# No thermal rectification for separable conductivity

**Claim.** A body conducts heat between two isothermal terminals, and its other surfaces are insulated. If its conductivity factorises as $k(\mathbf x,T)=f(\mathbf x)\,g(T)$, exchanging the terminal temperatures reverses the steady heat current and keeps its magnitude, whatever the shape of the body.

## 1. Premises and conventions

- The body $\Omega$ is bounded and connected, with a Lipschitz boundary. The boundary consists of two terminals $\Gamma_1,\Gamma_2$ of positive area, a positive distance apart, and an insulated remainder $\Gamma_s$.
- The state is steady and there are no heat sources in $\Omega$.
- Fourier's law holds locally: $\mathbf q=-k(\mathbf x,T)\nabla T$.
- $k=f(\mathbf x)g(T)$. The factor $f$ is dimensionless and lies between two positive constants. It may jump at internal interfaces, across which $T$ and the normal heat flux are continuous.
- $g$ carries the unit W/(m K) and is continuous and positive on $[T_c,T_h]$, where $T_c<T_h$ are the two terminal temperatures. Solutions $T(\mathbf x)$ are sought with values in this interval.
- The terminal surfaces themselves have the prescribed temperatures: $T=T_1$ on $\Gamma_1$ and $T=T_2$ on $\Gamma_2$. No temperature drop at a contact is included.
- $\mathbf n$ is the outward normal and $\partial_n=\mathbf n\cdot\nabla$. The current $I$ is counted positive when heat enters at $\Gamma_1$ and leaves at $\Gamma_2$.

Where $f$ jumps, the differential equations below are read in weak form, that is, multiplied by a test function and integrated by parts.

**Test for separability.** The conductivity is separable if and only if the ratio $k(\mathbf x,T)/k(\mathbf x,T')$ is independent of $\mathbf x$ for all $T,T'$.

- If $k=fg$, the ratio is $g(T)/g(T')$.
- Conversely, fix $T'$ and a constant $k_*>0$ with the unit of conductivity. Then $f(\mathbf x)=k(\mathbf x,T')/k_*$ and $g(T)=k_*\,k(\mathbf x,T)/k(\mathbf x,T')$ give $fg=k$, and $g$ does not depend on $\mathbf x$.

A stack of different layers therefore qualifies when all layers share one relative temperature dependence.

## 2. Kirchhoff variable

Define

$$\Theta(T)=\int_{T_c}^{T}g(T')\,dT',\qquad \theta(\mathbf x)=\Theta(T(\mathbf x)).$$

Since $\Theta'=g>0$, $\Theta$ is strictly increasing and has a differentiable inverse $\Phi$. The chain rule gives $\nabla\theta=g(T)\nabla T$, hence

$$\mathbf q=-f(\mathbf x)\,g(T)\nabla T=-f(\mathbf x)\nabla\theta .$$

This step uses separability: the one function $\Theta$ serves at every point, so no extra term from an explicit position dependence of $\Theta$ appears in $\nabla\theta$.

Energy conservation, $\nabla\cdot\mathbf q=0$, and the boundary conditions become

$$\nabla\cdot(f\nabla\theta)=0\ \text{in }\Omega,\qquad \theta=\theta_1\ \text{on }\Gamma_1,\quad \theta=\theta_2\ \text{on }\Gamma_2,\quad f\,\partial_n\theta=0\ \text{on }\Gamma_s,$$

with $\theta_i=\Theta(T_i)$. The problem is linear in $\theta$. An isothermal terminal has constant $\theta$, and an insulated surface stays insulated.

## 3. One function for both directions

Let $u(\mathbf x)$ solve the same linear problem with $u=1$ on $\Gamma_1$ and $u=0$ on $\Gamma_2$. Existence follows from the Lax–Milgram theorem, whose conditions are met by the bounds on $f$ and the positive terminal area.

**Uniqueness.** Let $w$ be the difference of two solutions with equal terminal values. It vanishes on both terminals. Multiplying $\nabla\cdot(f\nabla w)=0$ by $w$ and integrating by parts gives

$$\int_\Omega f|\nabla w|^2\,dV=\oint w f\,\partial_n w\,dA=0,$$

because $w=0$ on the terminals and $f\partial_n w=0$ on $\Gamma_s$. Thus $w$ is constant, and the terminal values make it zero.

**Bounds.** Let $v=\min(u,0)$, which vanishes on both terminals. The weak form gives

$$0=\int_\Omega f\nabla u\cdot\nabla v\,dV=\int_\Omega f|\nabla v|^2\,dV,$$

so $v=0$ and $u\ge0$. The same argument for $1-u$ gives $u\le1$.

By linearity and uniqueness,

$$\theta(\mathbf x)=\theta_2+(\theta_1-\theta_2)\,u(\mathbf x).$$

Since $0\le u\le1$, $\theta$ lies between $\theta_1$ and $\theta_2$. So $T=\Phi(\theta)$ exists, lies in $[T_c,T_h]$, and is the unique solution there. The function $u$ depends on $f$ and the geometry, not on $g$ or the terminal temperatures.

## 4. The current

Heat entering at $\Gamma_1$ is

$$I=-\int_{\Gamma_1}\mathbf q\cdot\mathbf n\,dA=\int_{\Gamma_1}f\,\partial_n\theta\,dA .$$

Insert the factor $u$, which is 1 on $\Gamma_1$ and 0 on $\Gamma_2$. The insulated surface contributes nothing, so the integral extends over the whole boundary:

$$I=\oint u f\,\partial_n\theta\,dA=\int_\Omega f\,\nabla u\cdot\nabla\theta\,dV .$$

The second equality is the divergence theorem with $\nabla\cdot(f\nabla\theta)=0$. With $\nabla\theta=(\theta_1-\theta_2)\nabla u$,

$$\boxed{I(T_1,T_2)=S\int_{T_2}^{T_1}g(T)\,dT,\qquad S=\int_\Omega f|\nabla u|^2\,dV}$$

The shape factor $S$ has the unit of length. It is positive: $S=0$ would make $u$ constant, against its terminal values 1 and 0.

## 5. Exchanging the terminals

Exchanging the limits of the integral changes its sign, and $S$ is the same in both operations:

$$I(T_2,T_1)=-I(T_1,T_2).$$

This is the claim. The local statement is stronger. Exchange turns $\theta_1-\theta_2$ into its negative, so $\mathbf q=-(\theta_1-\theta_2)f\nabla u$ reverses at every point.

**The temperature field is not mirrored in general.** Let $T_f$ and $T_r$ be the fields with $\Gamma_1$ hot and with $\Gamma_1$ cold. The Kirchhoff variables satisfy $\theta_f+\theta_r=\theta_h+\theta_c$ everywhere, where $\theta_h=\Theta(T_h)$ and $\theta_c=\Theta(T_c)$. For strictly decreasing $g$, $\Phi'=1/g$ increases with $\theta$, so $\Phi$ is strictly convex. Where $0<u<1$,

$$T_f<uT_h+(1-u)T_c,\qquad T_r<uT_c+(1-u)T_h,$$

and addition gives $T_f+T_r<T_h+T_c$. Equal current magnitudes thus coexist with temperature fields that do not add up to $T_h+T_c$.

## 6. Why a contact drop must be excluded

Place a contact of constant thermal resistance $R>0$ between $\Gamma_1$ and its reservoir. Let $\Gamma_1$ stay isothermal at a temperature $T_s$, and let $g$ be strictly decreasing. The contact law is linear in $T$, not in $\theta$.

With the hot reservoir on the contact side, $T_s=T_h-RI$, and the magnitude $I_f$ is the root of

$$F(I)=I-S\,[\Theta(T_h-RI)-\Theta(T_c)].$$

With the cold reservoir there, $T_s=T_c+RI$, and the magnitude $I_r$ is the root of

$$G(I)=I-S\,[\Theta(T_h)-\Theta(T_c+RI)].$$

Both functions increase with $I$ on $0\le I\le(T_h-T_c)/R$. They are negative at the lower end and positive at the upper end, so each has one root, strictly inside. Subtraction gives

$$F(I)-G(I)=S\left[\int_{T_h-RI}^{T_h}g\,dT-\int_{T_c}^{T_c+RI}g\,dT\right]<0$$

inside the interval: the two ranges have equal width, and the first lies higher, where $g$ is smaller. At $I=I_r$ we have $G=0$, hence $F(I_r)<0$. Since $F$ increases, $I_f>I_r$.

So even a linear contact produces rectification when $g$ decreases. A slab of temperature-independent conductivity in place of the contact obeys the same equations. Slab and body together then fail the ratio test of section 1.

## 7. Shape factor of a wedge

Take a flat metal wedge: radii $r_1\le r\le r_2$, opening angle $\varphi$ in radians, thickness $d$. The inner arc is $\Gamma_1$, the outer arc is $\Gamma_2$, and all other faces are insulated. Let

$$f(r)=\left(\frac r{r_2}\right)^{p},\quad p>0,\qquad g(T)=\frac{k_0}{1+b(T-T_0)},\quad b>0,$$

with $1+b(T-T_0)>0$ on $[T_c,T_h]$.

A function $u(r)$ meets the insulation conditions, and the equation reduces to $(r f u')'=0$. Integrating $u'\propto r^{-1-p}$ with $u(r_1)=1$ and $u(r_2)=0$ gives

$$u(r)=\frac{(r_2/r)^p-1}{(r_2/r_1)^p-1}.$$

By uniqueness this is the solution. Its flux through an arc of area $\varphi r d$ gives

$$S=-\varphi d\,r f u'=\frac{\varphi\,d\,p}{(r_2/r_1)^p-1}.$$

For $p\to0$ this becomes $\varphi d/\ln(r_2/r_1)$, the shape factor of the homogeneous wedge.

Write $A_i=1+b(T_i-T_0)$. Integration of $g$ gives

$$I=\frac{S k_0}{b}\ln\frac{A_1}{A_2}.$$

Since $\theta$ is linear in $u$, so is $\ln[1+b(T-T_0)]$, and therefore

$$T(r)=T_0+\frac{A_1^{\,u(r)}A_2^{\,1-u(r)}-1}{b}.$$

## 8. Numerical illustration: a model metal wedge

**Geometry.** $r_1=$ 1 mm, $r_2=$ 4 mm, $\varphi=$ 0.5 rad, $d=$ 0.5 mm.

**Assumed material parameters.** $k_0=$ 400 W/(m K) at $T_0=$ 300 K, $b=$ 0.002 K$^{-1}$, $p=$ 0.5. The results belong to this model.

**Terminal temperatures.** $T_h=$ 420 K and $T_c=$ 320 K.

The shape factor is $S=$ 0.125 mm, and $\int_{T_c}^{T_h}g\,dT=$ 3.52 × 10⁴ W/m. The formulas of section 7 give:

| Inner arc (K) | Outer arc (K) | $I$, inner to outer (W) | $T$ at $r=$ 2 mm (K) |
|---|---|---|---|
| 420 | 320 | 4.40 | 359.3 |
| 320 | 420 | −4.40 | 376.4 |

The current reverses with unchanged magnitude. The two temperatures at the intermediate radius add up to 4.3 K less than $T_h+T_c$, with the sign derived in section 5.

Now add a contact of assumed constant resistance $R=$ 20 K/W, uniform over the inner arc, so that radial symmetry keeps this arc isothermal. The roots of $F$ and $G$ are

- hot reservoir on the contact side: $I_f=$ 2.39 W, with the arc at 372.2 K;
- cold reservoir on the contact side: $I_r=$ 2.29 W, with the arc at 365.8 K.

The first current exceeds the second by 4.5 %. The wedge without the contact has equal current magnitudes in both directions; with it, the model rectifies.

The contact resistance $R$ is varied in the plot, which shows the relative excess $I_f/I_r-1$ for the same wedge and material, with the reservoirs held at 420 K and 320 K. The excess tends to zero for both small and large $R$. It is greatest near $R=$ 22.7 K/W, the resistance $(T_h-T_c)/|I|$ of the wedge without the contact.

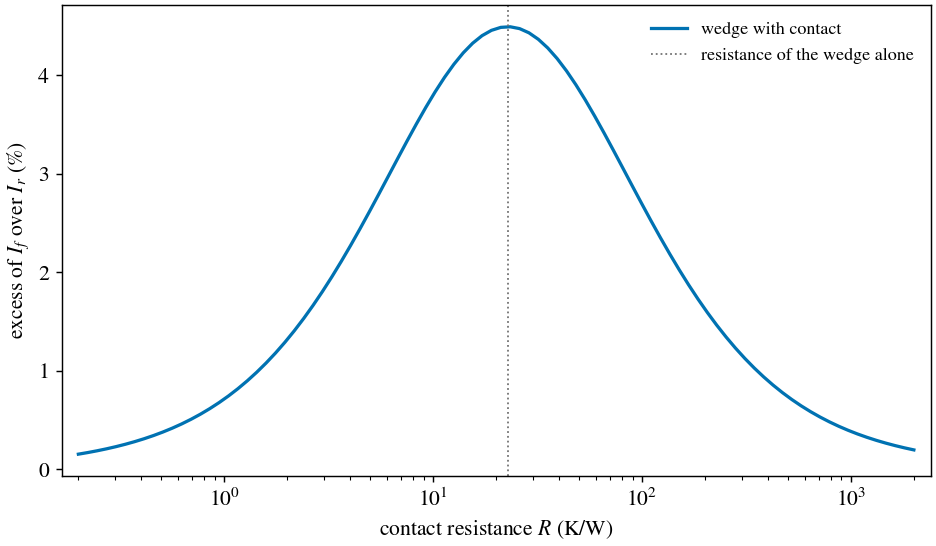

